# Monolayer model of the surface tension of mixtures (Butler–Guggenheim)

## Statement

A liquid mixture of $r$ components at temperature $T$ has bulk mole fractions $x_i$ and activity coefficients $f_i$. Its planar surface is modelled as a single layer with mole fractions $x_i^s$ and activity coefficients $f_i^s$, in which a molecule or atom of species $i$ occupies the area $a_i$. The pure liquid $i$ has the surface tension $\gamma_i$ at the same temperature and pressure, and $k$ is Boltzmann's constant. The following results hold under premises P1–P4 below.

**Butler equation.** The surface tension $\gamma$ of the mixture satisfies, for each component,

$$\gamma=\gamma_i+\frac{kT}{a_i}\ln\frac{f_i^s x_i^s}{f_i x_i},\qquad i=1,\dots,r. \tag{1}$$

Together with $\sum_i x_i^s=1$, these are $r+1$ equations for $\gamma$ and the $r$ surface mole fractions. If they have several solutions, the equilibrium state is the one of lowest $\gamma$.

**Ideal layer.** If all $f_i^s=1$, the surface tension is the unique root of

$$\sum_i f_i x_i\exp\frac{(\gamma-\gamma_i)a_i}{kT}=1, \tag{2}$$

and the $i$th term of the sum is $x_i^s$.

**Ideal mixture with equal areas.** If all $f_i=f_i^s=1$ and all $a_i=a$, then

$$e^{-\gamma a/kT}=\sum_i x_i\,e^{-\gamma_i a/kT}, \tag{3}$$

and for any two components, labelled 1 and 2,

$$\frac{x_1^s}{x_2^s}=\frac{x_1}{x_2}\exp\frac{(\gamma_2-\gamma_1)a}{kT}. \tag{4}$$

**Bounds.** For an ideal mixture ($f_i=f_i^s=1$) with arbitrary areas,

$$\min_i\gamma_i\;\le\;\gamma\;\le\;\frac{\sum_i x_i a_i\gamma_i}{\sum_i x_i a_i}. \tag{5}$$

Both inequalities are strict unless all $\gamma_i$ are equal.

**Adsorption.** At fixed temperature and pressure the solutions of (1) obey the Gibbs adsorption equation

$$d\gamma=-\sum_i\Gamma_i\,d\mu_i,\qquad \Gamma_i=\frac{x_i^s}{\bar a},\qquad \bar a=\sum_i x_i^s a_i, \tag{6}$$

where $\mu_i$ is the chemical potential and $\Gamma_i$ the number of molecules of species $i$ in the layer per unit area.

## Premises and conventions

Chemical potentials and areas are taken per molecule. The molar form follows on replacing $k$ by the gas constant and $a_i$ by the molar area $N_Aa_i$, with $N_A$ the Avogadro constant. The superscript $s$ marks the layer.

**P1. Equilibrium.** The interface is planar, and the components do not react. An inert gas, which neither dissolves nor adsorbs, fixes the pressure $p$. The amounts of the components in the gas are set to zero. Temperature and pressure are constant in every derivative below.

**P2. Bulk.** The liquid is homogeneous up to the surface layer and acts as a reservoir with

$$\mu_i=\mu_i^0+kT\ln(f_ix_i). \tag{7}$$

Here $\mu_i^0$ belongs to the pure liquid $i$, stable or metastable, at the same $T$ and $p$. Thus $f_i\to1$ as $x_i\to1$, and $f_ix_i$ is the activity. Every component counted in the mixture has $x_i>0$.

**P3. Filled layer.** The layer contains $N_i^s$ molecules of species $i$ and has no vacancies. Its area is

$$A=\sum_i a_iN_i^s, \tag{8}$$

with positive areas $a_i$ that are independent of composition. The total number in the layer is $N^s=\sum_iN_i^s$, and $x_i^s=N_i^s/N^s$.

**P4. Free energy of the layer.** With the Helmholtz energy $F^s$ and volume $V^s$ of the layer, define $G^s=F^s+pV^s$. At given $T$ and $p$ this quantity is a function of the $N_i^s$, homogeneous of first degree and independent of the composition of the liquid beneath. It is written as

$$G^s=\sum_iN_i^s\left(g_i^s+kT\ln x_i^s\right)+G^{E}. \tag{9}$$

The constant $g_i^s$ is the free energy per molecule in the surface layer of pure liquid $i$. The excess term $G^E$ is smooth over the whole composition range and vanishes for each pure layer. It defines the surface activity coefficients through $kT\ln f_i^s=\partial G^E/\partial N_i^s$.

## Proof

### 1. The function to be minimised

Take an open system of fixed volume $V$ that contains the area $A$ of interface. The homogeneous liquid and gas fill the volume $V-V^s$, and each has the grand potential $-p$ per unit volume. The layer contributes $F^s-\sum_i\mu_iN_i^s$. The total grand potential is therefore

$$\Omega=-p(V-V^s)+F^s-\sum_i\mu_iN_i^s=-pV+\Omega^s,$$

with

$$\Omega^s=G^s-\sum_i\mu_iN_i^s. \tag{10}$$

The surface tension is defined by the equilibrium relation $\Omega=-pV+\gamma A$. Since an open system in equilibrium minimises its grand potential, $\gamma A$ is the minimum of $\Omega^s$ over the numbers $N_i^s$ that satisfy (8).

### 2. Derivatives of the layer free energy

Define $m_i=\partial G^s/\partial N_i^s$ with the other numbers held fixed. By (8), the addition of a molecule in this derivative enlarges the layer by $a_i$. The mixing term of (9) has the derivative

$$\frac{\partial}{\partial N_i^s}\sum_jN_j^s\ln\frac{N_j^s}{N^s}=\ln x_i^s+1-\sum_j\frac{N_j^s}{N^s}=\ln x_i^s,$$

so that

$$m_i=g_i^s+kT\ln(f_i^sx_i^s). \tag{11}$$

Euler's theorem for a homogeneous function of first degree gives

$$G^s=\sum_iN_i^sm_i. \tag{12}$$

The same theorem gives $G^E=kT\sum_iN_i^s\ln f_i^s$. In a pure layer the left side vanishes and a single term remains on the right, so $f_i^s=1$ at $x_i^s=1$.

Subtracting $dG^s=\sum_im_i\,dN_i^s$ from the differential of (12) yields the Gibbs–Duhem relation of the layer,

$$\sum_iN_i^s\,dm_i=0. \tag{13}$$

### 3. Minimisation at fixed area

The non-negative $N_i^s$ that satisfy (8) form a closed, bounded set, on which the continuous function $\Omega^s$ attains a minimum. By (11), $m_i\to-\infty$ as $x_i^s\to0$, so introducing a sufficiently small amount of a missing species at fixed area lowers $\Omega^s$. The minimum therefore lies in the interior of the set, where the method of Lagrange multipliers applies.

With a multiplier $\lambda$ for the constraint (8), the derivatives of $\Omega^s-\lambda\sum_ia_iN_i^s$ vanish when

$$m_i-\mu_i=\lambda a_i.$$

Multiply by $N_i^s$ and sum over $i$. By (10) and (12) the left side becomes $\Omega^s$, and by (8) the right side becomes $\lambda A$. Hence $\lambda=\Omega^s/A$ at every stationary point. The minimum is the stationary point of lowest $\lambda$, and there $\lambda=\gamma$ by step 1. The equilibrium condition is

$$\mu_i=m_i-\gamma a_i. \tag{14}$$

Thus the free energy $m_i-\mu_i$ needed to bring a molecule from the bulk into the layer equals the work $\gamma a_i$ of creating the area it occupies.

### 4. Elimination of the reference terms

For pure liquid $i$, equations (7) and (11) reduce to $\mu_i=\mu_i^0$ and $m_i=g_i^s$, and the tension is $\gamma_i$. Equation (14) then reads

$$g_i^s-\mu_i^0=\gamma_ia_i. \tag{15}$$

By P3 the same $a_i$ applies in the mixture. Inserting (7) and (11) into (14) and using (15) gives

$$\gamma a_i=\gamma_ia_i+kT\ln(f_i^sx_i^s)-kT\ln(f_ix_i).$$

Division by $a_i$ proves (1).

### 5. The ideal layer

For $f_i^s=1$, equation (1) can be solved for the surface mole fraction:

$$x_i^s=f_ix_i\exp\frac{(\gamma-\gamma_i)a_i}{kT}. \tag{16}$$

The condition $\sum_ix_i^s=1$ is then (2). Call the left side of (2) $S(\gamma)$. Each of its terms increases strictly with $\gamma$, and $S$ runs from 0 to $\infty$ as $\gamma$ runs over the real line. Equation (2) therefore has one root and no other.

The cost of a departure from this state follows from (9), (10) and (15). A layer of area $A$ with trial mole fractions $y_i$ and $N^s=A/\sum_iy_ia_i$ molecules has

$$\Omega^s=N^s\sum_iy_i\left[\gamma_ia_i+kT\ln\frac{y_i}{f_ix_i}\right]. \tag{17}$$

Eliminating $f_ix_i$ by means of (16) turns this into

$$\Omega^s=\gamma A+N^skT\sum_iy_i\ln\frac{y_i}{x_i^s}.$$

The inequality $\ln z\ge1-1/z$ shows that the last sum is at least $\sum_i(y_i-x_i^s)=0$, with equality when all $y_i=x_i^s$. This confirms that (16) is the global minimum.

### 6. Equal areas

Set $f_i=1$ and $a_i=a$. The factor $e^{\gamma a/kT}$ is then common to all terms of (2), and division by it gives (3). Substituting (3) into (16) gives

$$x_i^s=\frac{x_i\,e^{-\gamma_ia/kT}}{\sum_jx_j\,e^{-\gamma_ja/kT}}. \tag{18}$$

The denominator cancels in the ratio of two such fractions, which proves (4).

Equations (3) and (18) also follow by counting configurations. Let the layer consist of $M=A/a$ sites, each holding one molecule whose free energy $g_i^s$ is independent of its neighbours. By (7) and (15), a site occupied by species $i$ has the grand canonical weight

$$q_i=e^{(\mu_i-g_i^s)/kT}=x_i\,e^{-\gamma_ia/kT}.$$

There are $M!/\prod_iN_i^s!$ arrangements with given numbers $N_i^s$. The multinomial theorem sums them over all sets of numbers that add up to $M$:

$$\Xi=\sum_{\lbrace N_i^s\rbrace}M!\prod_i\frac{q_i^{N_i^s}}{N_i^s!}=\Big(\sum_iq_i\Big)^M.$$

The relation $\gamma A=-kT\ln\Xi$ reproduces (3), and the occupation probability $q_i/\sum_jq_j$ of a site is (18).

### 7. Bounds and direction of segregation

For an ideal mixture put $u_i=(\gamma-\gamma_i)a_i/kT$, so that $S=\sum_ix_ie^{u_i}$. At $\gamma=\min_i\gamma_i$ no $u_i$ is positive, and hence $S\le1$. Since $S$ increases with $\gamma$, the root of (2) lies at or above this value, which is the lower bound in (5).

At the root, Jensen's inequality for the convex exponential function gives

$$1=\sum_ix_ie^{u_i}\ge\exp\Big(\sum_ix_iu_i\Big).$$

Hence $\sum_ix_ia_i(\gamma-\gamma_i)\le0$, which is the upper bound. Equality in either bound requires all $u_i=0$, that is, equal $\gamma_i$.

By (16), a component of an ideal mixture is enriched in the layer if $\gamma_i<\gamma$ and depleted if $\gamma_i>\gamma$. For a binary mixture with $\gamma_1\ne\gamma_2$, the bounds place $\gamma$ strictly between the two pure values. The component of lower tension is therefore enriched, whatever the two areas are.

### 8. The Gibbs adsorption equation

Along a smooth branch of equilibrium states, (14) with constant $a_i$ gives $dm_i-d\mu_i=a_i\,d\gamma$. Multiply by $N_i^s$ and sum over $i$. The terms in $dm_i$ cancel by (13), leaving

$$-\sum_iN_i^s\,d\mu_i=A\,d\gamma.$$

Since $A=N^s\bar a$, division by $A$ proves (6).

For two components, the bulk Gibbs–Duhem relation $x_1d\mu_1+x_2d\mu_2=0$ eliminates $d\mu_1$. The result is $d\gamma=-\Gamma_2^{(1)}d\mu_2$, with the relative adsorption

$$\Gamma_2^{(1)}=\Gamma_2-\frac{x_2}{x_1}\Gamma_1=\frac{x_2^s-x_2}{x_1\bar a}. \tag{19}$$

Counting a slab of bulk liquid as part of the layer would add amounts in the ratio $x_2:x_1$ to $\Gamma_2$ and $\Gamma_1$. The relative adsorption is therefore independent of where the lower boundary of the layer is drawn.

## Binary mixtures

### Ideal mixture with equal areas

Write $x=x_2$ and define the segregation constant

$$K=\exp\frac{(\gamma_1-\gamma_2)a}{kT}. \tag{20}$$

Taking the factor $e^{-\gamma_1a/kT}$ out of the sums in (3) and (18) gives

$$\gamma=\gamma_1-\frac{kT}{a}\ln\left[1+(K-1)x\right],\qquad x_2^s=\frac{Kx}{1+(K-1)x}. \tag{21}$$

The layer is half filled with component 2 at $x=1/(1+K)$. The slope of the surface tension is

$$\frac{d\gamma}{dx}=-\frac{kT}{a}\,\frac{K-1}{1+(K-1)x}. \tag{22}$$

For $K>1$ the tension falls with $x$, most steeply at $x=0$. With $d\mu_2=kT\,dx/x$, equation (22) gives

$$\Gamma_2^{(1)}=-\frac{x}{kT}\frac{d\gamma}{dx}=\frac{(K-1)x}{a\left[1+(K-1)x\right]},$$

which agrees with (19) when $x_2^s$ is inserted from (21).

Evaluating (17) at equilibrium splits the tension into two parts:

$$\gamma=\sum_ix_i^s\gamma_i+\frac{kT}{a}\sum_ix_i^s\ln\frac{x_i^s}{x_i}. \tag{23}$$

The first is the mean of the pure tensions over the layer. The second, non-negative by the inequality used in step 5, is the entropic cost of giving the layer a composition different from that of the bulk.

### Regular mixture

Take the excess free energy per molecule to be $wx_1x_2$ in the bulk and $w^sx_1^sx_2^s$ in the layer, with constants $w<2kT$ and $w^s<2kT$. The bulk free energy of mixing per molecule then has the positive curvature $kT/[x(1-x)]-2w$, because $x(1-x)\le1/4$, so the bulk is stable against demixing.

Differentiating $G^E=w^sN_1^sN_2^s/N^s$ gives $kT\ln f_1^s=w^s(x_2^s)^2$ and $kT\ln f_2^s=w^s(x_1^s)^2$. The bulk coefficients have the same form with $w$ and the $x_i$. For a trial surface fraction $y$ of component 2, the right sides of (1) are

$$B_1(y)=\gamma_1+\frac{1}{a_1}\left[kT\ln\frac{1-y}{1-x}+w^sy^2-wx^2\right],$$

$$B_2(y)=\gamma_2+\frac{1}{a_2}\left[kT\ln\frac{y}{x}+w^s(1-y)^2-w(1-x)^2\right],$$

and equilibrium requires

$$B_1(x_2^s)=B_2(x_2^s)=\gamma. \tag{24}$$

The derivatives are

$$B_1'=-\frac{y}{a_1}C,\qquad B_2'=\frac{1-y}{a_2}C,\qquad C=\frac{kT}{y(1-y)}-2w^s.$$

Since $C>0$, the difference $B_2-B_1$ increases strictly, from $-\infty$ at $y\to0$ to $+\infty$ at $y\to1$. Equation (24) therefore has a unique solution, which by step 3 is the minimum of $\Omega^s$.

For equal areas, (24) rearranges to

$$\frac{x_2^s}{1-x_2^s}=K\,\frac{x}{1-x}\exp\frac{w(1-2x)+w^s(2x_2^s-1)}{kT}. \tag{25}$$

If $w$ and $w^s$ are positive and $x<1/2<x_2^s$, both terms in the exponent are positive, and the enrichment exceeds that of the ideal mixture.

## Numerical illustration: a model of eutectic Ga–In

Consider a model liquid that stands for eutectic Ga–In, with gallium as component 1 and indium as component 2. It is taken to be a single liquid phase with an oxide-free surface at $T=$ 300 K. Its parameters are assumed round values, so the results belong to the model and are not data on the real alloy:

- assumed bulk indium fraction, representing the eutectic composition: $x=$ 0.15;
- assumed tensions of the pure reference liquids: $\gamma_1=$ 0.70 N/m and $\gamma_2=$ 0.55 N/m;
- assumed common area per atom: $a=$ 0.08 nm².

Treat the mixture first as ideal. The scale of tension is $kT/a=$ 0.0518 N/m. Replacing a gallium atom of the layer by an indium atom from the bulk lowers the free energy, apart from the mixing terms, by $(\gamma_1-\gamma_2)a=$ 74.9 meV. This is 2.90 times $kT$, so (20) gives $K=$ 18.1.

By (21), the indium fraction of the layer is $x_2^s=$ 0.762, which is 5.08 times the bulk value. A bulk fraction of 0.0523 would suffice to fill half of the layer with indium.

The surface tension from (21) is 0.634 N/m. It lies 0.0434 N/m below the upper bound in (5), which here is the mole-fraction average, 0.677 N/m. In the decomposition (23), the mean over the layer contributes 0.586 N/m and the entropic term 0.048 N/m.

The table repeats the calculation with two changes, taken separately and together. The first replaces the common area by the assumed values $a_1=$ 0.07 nm² and $a_2=$ 0.09 nm². The second introduces the assumed interaction energies $w=$ 25 meV and $w^s=$ 20 meV, both below $2kT=$ 51.7 meV. The last column follows from (19).

| Variant of the model | Equation solved | $x_2^s$ | $\gamma$ (N/m) | $\Gamma_2^{(1)}$ (nm⁻²) |
|---|---|---|---|---|
| Ideal, equal areas | (21) | 0.762 | 0.634 | 9.00 |
| Ideal, unequal areas | (2) | 0.762 | 0.625 | 8.44 |
| Regular, equal areas | (24) | 0.924 | 0.608 | 11.4 |
| Regular, unequal areas | (24) | 0.914 | 0.601 | 10.2 |

At equal areas the positive interaction energies raise the indium fraction of the layer, as (25) requires. In all four variants indium is the minority component of the bulk and the majority component of the surface layer, and the surface tension lies between $\gamma_2$ and the mole-fraction average of the pure tensions.

The surface tension falls steeply with the first additions of indium and then flattens towards $\gamma_2$, staying below the straight line of the mole-fraction average. The figure shows this for the four variants as functions of the bulk fraction $x$, at $T=$ 300 K and with the pure tensions, areas and interaction energies used in the table. At the marked composition $x=$ 0.15, the tension has already fallen by 44% of $\gamma_1-\gamma_2$ in the ideal mixture with equal areas and by 66% in the regular mixture with unequal areas.

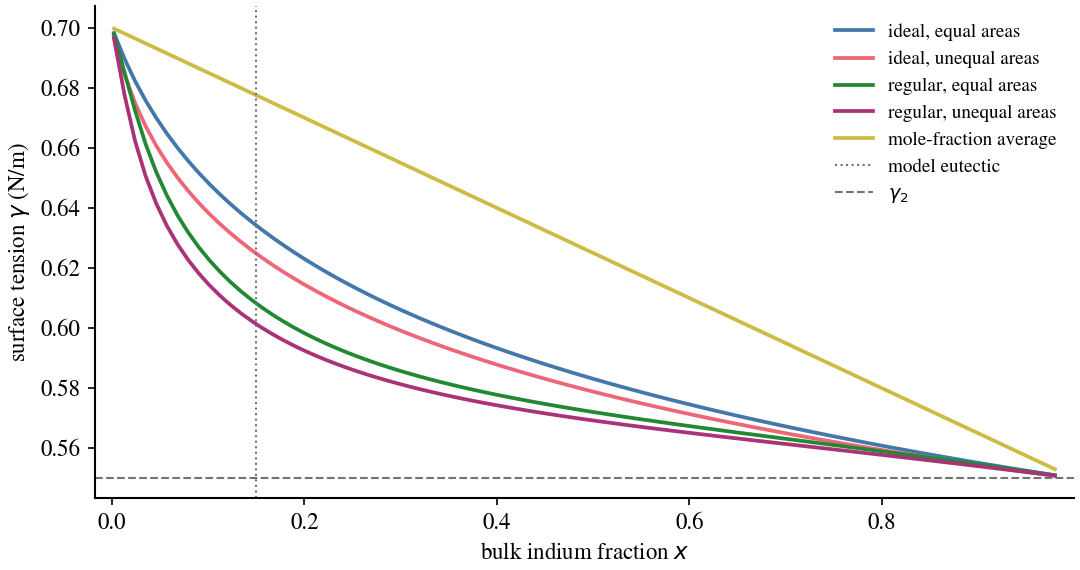

